# Wang–Landau sampling: stationary error and error saturation

## Conventions and premises

A finite set of configurations is divided into $M$ bins, and bin $i$ contains $g_i$ configurations. A Wang–Landau run keeps an estimate $\theta_i$ of $\ln g_i$ and a histogram $H_i$. One *step* has two parts.

1. A move is drawn from a symmetric proposal distribution. If it leads from bin $i$ to bin $j$, it is accepted with probability $\min(1,e^{\theta_i-\theta_j})$.
2. In the bin that the walker now occupies, whether or not the move was accepted, $\theta$ is raised by $\gamma=\ln f$ and $H$ by 1. Here $f>1$ is the modification factor.

The time $t$ counts steps. A *stage* is a sequence of steps at one value of $\gamma$. The histogram is set to zero at the start of each stage, and stage lengths are fixed in advance.

Adding a constant to all $\theta_i$ changes no acceptance probability, so we define the error with its mean over bins removed. With $I$ the unit matrix and $U$ the $M\times M$ matrix whose entries are all $1/M$,

$$\varepsilon=\Pi\,(\theta-\ln g),\qquad \Pi=I-U,\qquad V=\frac1M\sum_i\langle\varepsilon_i^2\rangle .$$

Angle brackets average over independent runs, and $\sqrt V$ is called the rms error. The linearised theory rests on two premises.

- **(A) Small errors.** $|\varepsilon_i|\ll1$ and $\gamma\ll1$.
- **(B) Fast walker.** At fixed $\theta$ the walker is irreducible and aperiodic, and the correlations of its bin index decay in a time short compared with $M/\gamma$ and with the stage length. The visits are treated as their equilibrium mean at the current $\theta$ plus a noise. This noise has the statistics of the walker at $\varepsilon=0$ and is taken as white on the two longer time scales.

## Problem 1. The restoring force

Find the equation of motion of $\varepsilon$, linearise it about $\varepsilon=0$, and obtain the relaxation time.

**Solution.** Let $\chi_i(t)$ be 1 if step $t$ ends in bin $i$ and 0 otherwise. The update adds $\gamma\chi$ to $\theta$. Applying $\Pi$ gives

$$\varepsilon_i(t+1)=\varepsilon_i(t)+\gamma\left[\chi_i(t)-\frac1M\right].\tag{1}$$

At fixed $\theta$, detailed balance gives each configuration in bin $i$ the weight $e^{-\theta_i}$. The bin is therefore occupied with probability

$$p_i=\frac{g_ie^{-\theta_i}}{\sum_jg_je^{-\theta_j}}=\frac{e^{-\varepsilon_i}}{\sum_je^{-\varepsilon_j}}\simeq\frac{1-\varepsilon_i}{M}.$$

The last form is of first order in $\varepsilon$ and uses $\sum_j\varepsilon_j=0$. A bin whose $g_i$ is overestimated is visited less often than the average, so its estimate rises more slowly than the others.

Following (B), write $\chi=p+\xi$, where the noise $\xi$ has zero mean. Equation (1) becomes

$$\varepsilon(t+1)=\left(1-\frac{\gamma}{M}\right)\varepsilon(t)+\gamma\,\xi(t).\tag{2}$$

The mean error is multiplied by $1-\gamma/M$ in each step. For small $\gamma$ it decays as $e^{-t/\tau}$ with

$$\tau=\frac{M}{\gamma}=\frac{M}{\ln f}.\tag{3}$$

All $M-1$ independent components of the error share this relaxation time, whatever the set of moves.

## Problem 2. The noise and the statistical inefficiency

For the walker at fixed $\varepsilon=0$, define

$$S=M\sum_{l=-\infty}^{\infty}\langle\xi(t)\,\xi(t+l)^{\mathsf T}\rangle,\qquad s=\frac{\operatorname{tr}S}{M-1}.$$

(a) Show that $s$ is the factor by which correlations multiply the variance of the histogram, averaged over bins. (b) Find $S$ when the bin index is itself a Markov chain with a symmetric transition matrix $P$.

**Solution.** (a) One bin is occupied at a time, so $\chi_i\chi_j=\delta_{ij}\chi_i$. With $p_i=1/M$ this gives

$$\langle\xi_i(t)\,\xi_j(t)\rangle=\frac{\delta_{ij}}{M}-\frac1{M^2}=\frac{\Pi_{ij}}{M}.$$

For independent visits the terms with $l\ne0$ vanish, so $S=\Pi$. Since $\operatorname{tr}\Pi=M-1$, this means $s=1$.

For correlated visits, sum $\xi$ over $n$ steps, with $n$ large compared with the correlation time. The covariance matrix of the sum is $nS/M$. The variance of $H_i$, averaged over bins, is then

$$\frac{n\operatorname{tr}S}{M^2}=s\,\frac nM\left(1-\frac1M\right),$$

which is $s$ times the value for independent visits. We call $s$ the *statistical inefficiency*.

(b) The uniform vector is an eigenvector of $P$ with eigenvalue 1. Let $u_m$ be the other $M-1$ orthonormal eigenvectors, with eigenvalues $\lambda_m$. By (B), $|\lambda_m|<1$. For $l\ge0$ we have $\langle\chi(t)\chi(t+l)^{\mathsf T}\rangle=P^l/M$, and subtracting the product of the means removes the uniform eigenvector:

$$\langle\xi(t)\,\xi(t+l)^{\mathsf T}\rangle=\frac1M\sum_m\lambda_m^{|l|}\,u_mu_m^{\mathsf T}.$$

The geometric series over $l$ gives

$$S=\sum_m s_m\,u_mu_m^{\mathsf T}=2(I-P+U)^{-1}-I-U,\qquad s_m=\frac{1+\lambda_m}{1-\lambda_m}.\tag{4}$$

The two forms of $S$ agree because both annihilate the uniform vector and both multiply $u_m$ by $2/(1-\lambda_m)-1$. Thus $s$ is the arithmetic mean of the $s_m$.

## Problem 3. The stationary error

Find the equation for $B=\langle\varepsilon\varepsilon^{\mathsf T}\rangle$. Solve for $V(t)$ at constant $\gamma$.

**Solution.** By (B), $\xi$ in (2) is replaced by white noise with the same long-time covariance, $S/M$ per step. This noise is uncorrelated with the current error, so

$$B(t+1)=\left(1-\frac\gamma M\right)^2B(t)+\frac{\gamma^2}{M}S .$$

To leading order in $\gamma/M$,

$$\frac{dB}{dt}=-\frac{2\gamma}{M}\left(B-\frac\gamma2S\right).\tag{5}$$

Since $V=\operatorname{tr}B/M$, the trace of (5) is

$$\frac{dV}{dt}=-\frac{2\gamma}{M}\,(V-\kappa\gamma),\qquad \kappa=\frac s2\left(1-\frac1M\right).\tag{6}$$

At constant $\gamma$ the solution is

$$V(t)=V(0)\,e^{-2t/\tau}+\kappa\gamma\left(1-e^{-2t/\tau}\right).\tag{7}$$

The first term is what remains of the initial error, and the second is the accumulated noise. After a time long compared with $\tau$, $B$ equals $\gamma S/2$ and

$$\boxed{V_{\rm st}=\frac{s\ln f}{2}\left(1-\frac1M\right).}\tag{8}$$

For $M\gg1$ this is $s\ln f/2$. The rms error scales as $\sqrt{\ln f}$, and further steps at the same $f$ do not lower it. Eliminating $\gamma$ between (3) and (8) gives $\tau=s(M-1)/(2V_{\rm st})$, so halving the stationary rms error makes the relaxation four times slower.

## Problem 4. A check without linearisation

Take two bins. In place of the Metropolis move, let the walker redraw its bin from $(p_1,p_2)$ with probability $r$ and stay where it is otherwise. Start from $\varepsilon=0$. Find the stationary distribution of the error without using (A) or (B), and compare it with (8).

**Solution.** At $\varepsilon=0$ the walker changes bin with probability $r/2$. Hence $\lambda=1-r$, and (4) gives $s=(2-r)/r$.

The difference $x=\varepsilon_1-\varepsilon_2=2\varepsilon_1$ moves on the points $x=j\gamma$ with integer $j$. It goes up when a step ends in bin 1 and down when it ends in bin 2. The bin probabilities are $p_{1,2}=\tfrac12[1\mp\tanh(x/2)]$.

Let $\phi_j$ be the stationary probability per step of the transition $j\to j+1$. No net current flows in the stationary state, so $\phi_j$ is also the probability of $j+1\to j$. A walker that has reached $j$ from below is in bin 1 and continues upwards with probability $1-rp_2$. One that has come from above is in bin 2 and turns upwards with probability $rp_1$. Therefore $\phi_j=\phi_{j-1}(1-rp_2)+\phi_j\,rp_1$, or

$$\frac{\phi_j}{\phi_{j-1}}=\frac{s-\tanh(j\gamma/2)}{s+\tanh(j\gamma/2)}.$$

The point $j$ has probability $\phi_{j-1}+\phi_j$, and the distribution is symmetric about zero. With $V=\langle x^2\rangle/4$,

$$V=\frac{\gamma^2}{8}\,\frac{\sum_{j\ge0}\left[j^2+(j+1)^2\right]\phi_j}{\sum_{j\ge0}\phi_j}.$$

For small $x$ the logarithm of the ratio $\phi_j/\phi_{j-1}$ is $-x/s$. Summing these logarithms gives $\phi\propto\exp[-x^2/(2s\gamma)]$ as $\gamma\to0$. Then $\langle x^2\rangle=s\gamma$ and $V=s\gamma/4$, which is (8) for $M=2$.

For $r$ = 0.5 and $\gamma$ = 0.04, the full sums give $V$ = 0.0309, and (8) gives 0.0300.

## Problem 5. Histogram roughness

A stage of $n$ steps starts with mean-square error $V_0$. Define the roughness $R$ and the relative roughness $\rho$ by

$$R^2=\frac1M\sum_i\left\langle\left(H_i-\frac nM\right)^2\right\rangle,\qquad\rho=\frac{R}{n/M}.$$

(a) Find $R$. (b) Find a stage length that guarantees $\rho\le\delta$ for a given flatness tolerance $\delta$.

**Solution.** (a) Summing (1) over the stage gives

$$H_i-\frac nM=\frac{\varepsilon_i(n)-\varepsilon_i(0)}{\gamma}.$$

The histogram thus records the *change* of the error during the stage. Let $z=n/\tau=\gamma n/M$ be the stage length in relaxation times. By (2), $\varepsilon(n)=e^{-z}\varepsilon(0)+\eta$, where the accumulated noise $\eta$ is uncorrelated with $\varepsilon(0)$. By (7), its mean square per bin is $\kappa\gamma(1-e^{-2z})$. Hence

$$R^2=\frac{V_0(1-e^{-z})^2+\kappa\gamma\,(1-e^{-2z})}{\gamma^2}.\tag{9}$$

For a stationary start, $V_0=\kappa\gamma$, this reduces to $R^2=2\kappa(1-e^{-z})/\gamma$. For $z\ll1$ it is $2\kappa n/M$, the result of Problem 2 for fixed weights. For $z\gg1$ the roughness stops growing, at

$$\boxed{R_{\rm st}=\sqrt{\frac{s\,(1-1/M)}{\ln f}}.}\tag{10}$$

If the stage starts from the stationary state of a preceding stage at $2\gamma$, then $V_0=2\kappa\gamma$ and the limit is $\sqrt{3\kappa/\gamma}$. In both cases the roughness scales as $1/\sqrt{\ln f}$, so a smaller $\ln f$ gives a smaller error and a larger absolute roughness.

(b) Divide (9) by $(n/M)^2=z^2/\gamma^2$ and use $1-e^{-y}\le y$ for $y\ge0$:

$$\rho^2=V_0\,\frac{(1-e^{-z})^2}{z^2}+\kappa\gamma\,\frac{1-e^{-2z}}{z^2}\le V_0+\frac{s(M-1)}{n}.\tag{11}$$

If $V_0<\delta^2$, any $n\ge s(M-1)/(\delta^2-V_0)$ meets the tolerance. This length does not contain $\gamma$. Once the error is below the tolerance, a fixed requirement on $\rho$ therefore does not force the stages to lengthen as $\ln f$ decreases.

## Problem 6. Halving and saturation

Stage $k=0,1,2,\dots$ has $\gamma_k=\gamma_0\,2^{-k}$ and lasts $n_k$ steps. Let $V_k$ be the mean-square error at its start and $z_k=\gamma_kn_k/M$. (a) Find $V_K$ after $K$ stages. (b) Decide when it tends to zero. (c) Find its limit for $n_k=n_0\,2^{\alpha k}$, ignoring the rounding to whole steps.

**Solution.** (a) Applied to one stage, (7) reads

$$V_{k+1}=e^{-2z_k}\,V_k+\left(1-e^{-2z_k}\right)\kappa\gamma_k .$$

The new value is a weighted mean of the old value and the stationary value of that stage. Iteration gives

$$V_K=V_0\exp\left(-2\sum_{l=0}^{K-1}z_l\right)+\kappa\sum_{k=0}^{K-1}\gamma_k\left(1-e^{-2z_k}\right)\exp\left(-2\sum_{l=k+1}^{K-1}z_l\right).\tag{12}$$

The noise of each stage is damped by the relaxation in the later stages.

(b) The total relaxation available is

$$Z=\sum_{k=0}^\infty z_k=\frac1M\sum_{\text{all steps}}\ln f .$$

Suppose that $Z$ is finite. No term of (12) is negative, and each damping factor is at least $e^{-2Z}$. Keeping the term $k=0$ of the sum gives, for every $K\ge1$,

$$V_K\ge\kappa\gamma_0\left(1-e^{-2z_0}\right)e^{-2Z}>0,$$

even if the run starts with no error. By (1), no $\varepsilon_i$ changes by more than $\gamma$ in a step. The changes are thus absolutely summable, and each run converges to a fixed error vector. The error *freezes*, with a nonzero mean square.

Suppose instead that $Z$ diverges, and start the iteration at some stage $k_0$. The weights that multiply the $\kappa\gamma_k$ add up to less than 1, and $\gamma_k\le\gamma_{k_0}$. Hence

$$V_K\le V_{k_0}\exp\left(-2\sum_{l=k_0}^{K-1}z_l\right)+\kappa\gamma_{k_0}.$$

The first term tends to zero as $K\to\infty$, and the second can be made as small as we like by the choice of $k_0$. Under (A) and (B), and with $\ln f$ decreasing to zero as it does here, **the mean-square error tends to zero if and only if the sum of $\ln f$ over all steps diverges.**

(c) Here $n_k\propto\gamma_k^{-\alpha}$ and $z_k=z_0q^k$ with $q=2^{\alpha-1}$. For $\alpha\ge1$ the sum $Z$ diverges. For $\alpha<1$ it equals $z_0/(1-q)$, and (12) saturates at

$$V_\infty=V_0\,e^{-2z_0/(1-q)}+\kappa\sum_{k=0}^\infty\gamma_k\left(1-e^{-2z_k}\right)e^{-2z_kq/(1-q)}.\tag{13}$$

Every stage length that grows as a power of $1/\ln f$ below the first therefore leaves a frozen error. For other growth laws the sum itself must be examined: $n_k\propto2^k/(k+1)$ also grows more slowly than $1/\gamma_k$, but it makes $Z$ a divergent harmonic series.

For stages of equal length $n$ we have $q=1/2$ and $\gamma_k=Mz_k/n$, so

$$V_\infty=V_0\,e^{-4z_0}+\frac{\kappa M}{n}\sum_{k=0}^\infty z_k\left(e^{-2z_k}-e^{-4z_k}\right).$$

For $z_0\gg1$, drop the first term and approximate the sum by an integral over $0<z<\infty$, with $|dk|=dz/(z\ln2)$. Since $\int_0^\infty(e^{-2z}-e^{-4z})\,dz=1/4$ and $2\kappa M=s(M-1)$,

$$\boxed{V_\infty\simeq\frac{s(M-1)}{8\,n\ln2}.}\tag{14}$$

The frozen error is set by the length of one stage, however many stages follow.

## Problem 7. A schedule that does not saturate

A run is stationary at $\gamma_0$ up to the time $t_1=M/\gamma_0$ and then continues with $\gamma=M/t$. Find $V(t)$ and compare it with (14).

**Solution.** The sum of $\gamma$ over steps is now a harmonic series and diverges. Equation (6) becomes

$$\frac{dV}{dt}=-\frac{2V}{t}+\frac{2\kappa M}{t^2},\qquad\text{or}\qquad\frac{d}{dt}\left(t^2V\right)=s(M-1).$$

The initial value is $V(t_1)=\kappa\gamma_0=s(M-1)/(2t_1)$, so

$$V(t)=\frac{s(M-1)}{t}\left(1-\frac{t_1}{2t}\right).\tag{15}$$

For $t\gg t_1$ the rms error falls as $t^{-1/2}$. It passes the frozen value (14) at $t\simeq8n\ln2$, that is, after 5.5 stage lengths.

## Problem 8. A Cu–Au cluster expansion

Model a Cu–Au alloy on the fcc lattice with $\sigma=+1$ for Au and $\sigma=-1$ for Cu. Truncate the cluster expansion after the nearest-neighbour pair. At fixed composition the empty and point terms are constant and are dropped, which leaves

$$E=J\sum_{\text{nearest-neighbour pairs}}\sigma\sigma' .$$

The interaction $J$ = 20 meV is an assumed parameter, and the results below belong to this model. In units of the cube edge, the periodic cell is spanned by $(-1,1,1)$, $(1,-1,1)$ and $(1,1,-1)$. Its 16 sites hold 8 Au and 8 Cu atoms. A move swaps one of the 64 Au–Cu pairs, chosen uniformly, and each energy level is one bin.

(a) Find the $g_i$. (b) Find $s$.

**Solution.** (a) The fcc lattice consists of four simple cubic sublattices, each with four sites in this cell. A site has four nearest neighbours on each of the other three sublattices, and those on one sublattice differ by vectors of type $(1,0,0)$ or $(1,1,0)$. The translations of the cell have components that are all even or all odd, so these four neighbours are distinct sites. Each site is therefore coupled once to every site of the other sublattices.

Let sublattice $a$ hold $N_a$ Au atoms. Its sum of $\sigma$ is $\mu_a=2(N_a-2)$, and $\sum_a\mu_a=0$. Then

$$E=J\sum_{a<b}\mu_a\mu_b=-\frac J2\sum_a\mu_a^2=-2JQ,\qquad Q=\sum_a(N_a-2)^2 .$$

An occupation pattern contributes its number of distinct orderings times $\prod_a\binom{4}{N_a}$ configurations.

| Bin | Pattern of the $N_a$ | $Q$ | $E/J$ | Count | $g_i$ |
|---|---|---|---|---|---|
| 1 | (2,2,2,2) | 0 | 0 | $6^4$ | 1296 |
| 2 | (3,2,2,1) | 2 | −4 | $12\cdot4^2\cdot6^2$ | 6912 |
| 3 | (3,3,1,1) | 4 | −8 | $6\cdot4^4$ | 1536 |
| 4 | (4,2,1,1), (3,3,2,0) | 6 | −12 | $24\cdot4^2\cdot6$ | 2304 |
| 5 | (4,2,2,0) | 8 | −16 | $12\cdot6^2$ | 432 |
| 6 | (4,3,1,0) | 10 | −20 | $24\cdot4^2$ | 384 |
| 7 | (4,4,0,0) | 16 | −32 | $6$ | 6 |

There are $M=7$ bins, and the $g_i$ add up to $\binom{16}{8}$ = 12870. Bin 7 is the ground state. It consists of the six variants of the L1$_0$ structure, in which planes of Cu and Au alternate along a cube axis.

(b) Permuting the sublattices, permuting the sites within one, and exchanging Cu with Au leave the energy and the move set unchanged. These operations connect all configurations of a bin, so the bin index is a Markov chain.

There are $N_a(4-N_b)$ swaps of an Au atom on sublattice $a$ with a Cu atom on sublattice $b$. They change $Q$ by $2(N_b-N_a)+2$ if $a\ne b$ and leave it unchanged if $a=b$. From bin 1, for example, 16 swaps stay within a sublattice and the other 48 lead to bin 2. Counting in this way gives the number $A_{ij}$ of swaps from a configuration in bin $i$ into bin $j$:

$$A=\begin{pmatrix}16&48&0&0&0&0&0\\9&38&8&8&1&0&0\\0&36&12&12&0&4&0\\0&24&8&22&6&4&0\\0&16&0&32&8&8&0\\0&0&16&24&9&14&1\\0&0&0&0&0&64&0\end{pmatrix}.$$

Every swap can be reversed, so $g_iA_{ij}=g_jA_{ji}$. At $\varepsilon=0$ the transition probabilities for $i\ne j$ are

$$P_{ij}=\frac{A_{ij}}{64}\min\left(1,\frac{g_i}{g_j}\right)=\frac{\min(A_{ij},A_{ji})}{64},$$

and the diagonal completes each row to 1. This matrix is symmetric, so (4) applies. Its eigenvalues give the six values $s_m$ = 2.53, 2.97, 4.49, 7.66, 19.6 and 116. Their mean is $s$ = 25.5, and $\kappa$ = 10.9.

The longest correlation time of the bin index, $-1/\ln\lambda_m$ for the largest $\lambda_m$, is 58.0 steps. The ground-state bin is left with probability $1/64$ per step, and $S_{77}$ makes up 64 % of $\operatorname{tr}S$.

## Problem 9. The error budget of the Cu–Au run

A run on the model of Problem 8 starts in the stationary state at $\gamma_0$ = 0.0001. It halves $\ln f$ after every $n$ = 300000 steps. The flatness tolerance is $\delta$ = 0.05.

(a) Find the initial error and roughness, and check the premises and the flatness. (b) Follow the error through the stages. (c) Let $T_*$ be the temperature at which the L1$_0$ states carry half of the canonical probability of the cell. Find the rms error of $T_*$ when it is calculated from $\theta$.

**Solution.** (a) Equation (3) gives $\tau$ = 70000 steps, so $z_0$ = 4.29. Equations (8) and (10) give an rms error of 0.0331 and a limiting roughness at $\gamma_0$ of 468 counts.

The largest error is that of the ground-state bin, with rms value $\sqrt{\gamma_0S_{77}/2}$ = 0.0702. It is below one tenth, in line with (A). The relaxation time is 1200 times the longest correlation time of the bin index, and the stage is longer still, in line with (B).

Each $V_{k+1}$ is a weighted mean of $V_k$ and $\kappa\gamma_k$, so no $V_k$ exceeds $\kappa\gamma_0$. By (11), every stage has $\rho\le$ 0.0401 and meets the flatness tolerance.

(b) The table compares the rms error from (12) with the stationary value for the last $\ln f$ used. The final column is (15) for the same total number of steps.

| Stages $K$ | Steps | Stationary $\sqrt{\kappa\gamma_{K-1}}$ | Halving, $\sqrt{V_K}$ | $\gamma=M/t$, $\sqrt V$ |
|---|---|---|---|---|
| 5 | 1.50 × 10⁶ | 0.00827 | 0.0119 | 0.00999 |
| 10 | 3.00 × 10⁶ | 0.00146 | 0.00968 | 0.00710 |
| 20 | 6.00 × 10⁶ | 4.57 × 10⁻⁵ | 0.00960 | 0.00504 |
| 40 | 1.20 × 10⁷ | 4.46 × 10⁻⁸ | 0.00959 | 0.00357 |

From $k=3$ onwards the stages are shorter than their relaxation times, and the error no longer keeps up with the stationary value. The sum (13) gives a frozen rms error of 0.00959, and the integral form (14) gives 0.00959. Lengthening each stage by a factor $\sqrt2$ over the one before ($\alpha=1/2$) lowers the frozen rms error to 0.00192 but does not remove it.

When does halving $\ln f$ stop lowering the error? The plot follows the rms error in time for $\gamma_0$ = 0.0001 and equal stages of $n$ = 300000 steps, with (7) applied within each stage: the error keeps up with the staircase of stationary values at first, then levels off at 0.00959 while the staircase goes on down. The schedule $\ln f=M/t$ passes this frozen value near $t=8n\ln2$ and continues to fall as $t^{-1/2}$.

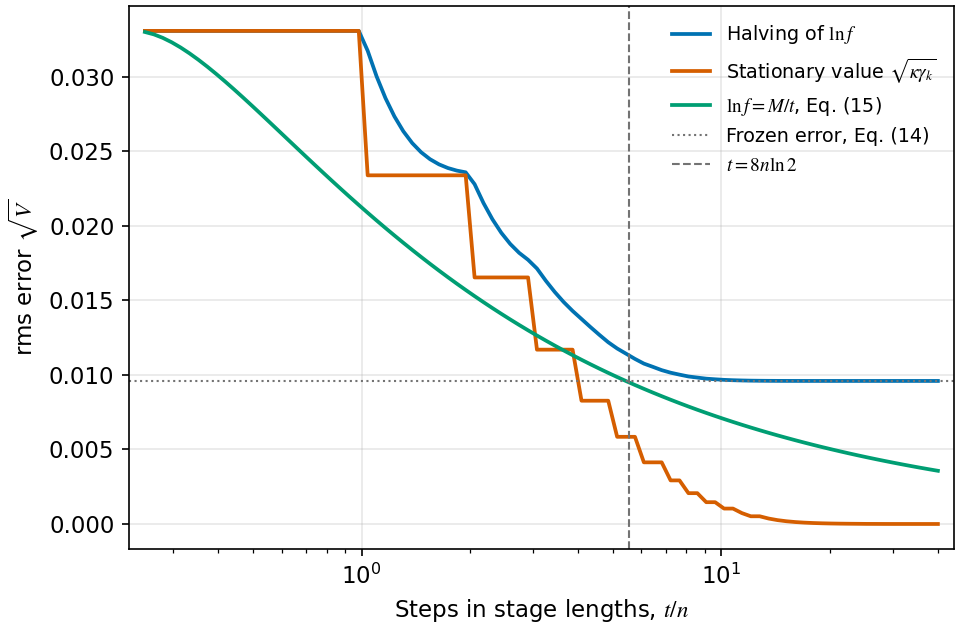

(c) With $k_B$ the Boltzmann constant, $T_*$ is the zero of

$$\Phi(T)=\ln\left(g_7\,e^{-E_7/k_BT}\right)-\ln\sum_{i=1}^6g_i\,e^{-E_i/k_BT}.$$

Solving gives $k_BT_*/J$ = 2.59, or $T_*$ = 602 K for this cell. Let $w_i$ be the Boltzmann weights of bins 1 to 6 at $T_*$, normalised to sum to 1, and let $\bar E=\sum_{i\le6}w_iE_i$. Then $\bar E-E_7$ = 294 meV.

Replacing $\ln g_i$ by $\theta_i$ changes $\Phi$ to first order by $v^{\mathsf T}\varepsilon$, where $v=(-w_1,\dots,-w_6,1)^{\mathsf T}$. The constant offset of $\theta$ cancels because the components of $v$ sum to zero. Since $d\Phi/dT=-(\bar E-E_7)/(k_BT^2)$, the zero moves by

$$\Delta T=\frac{k_BT_*^2}{\bar E-E_7}\,v^{\mathsf T}\varepsilon .$$

The matrix $B$ starts as $\gamma_0S/2$, and by (5) it stays proportional to $S$. Its trace fixes the factor, $B=VS/(2\kappa)$. Therefore

$$\sqrt{\langle\Delta T^2\rangle}=\frac{k_BT_*^2}{\bar E-E_7}\sqrt{\frac{v^{\mathsf T}Sv}{2\kappa}\,V},$$

with $v^{\mathsf T}Sv$ = 128 from (4).

The rms error of $T_*$ is 8.5 K in the initial stationary state. Halving at constant stage length freezes it at 2.5 K, although every stage meets the flatness tolerance and $\ln f$ tends to zero. With $\ln f=M/t$, the steps of 40 stages bring it to 0.92 K, and it goes on falling as $t^{-1/2}$.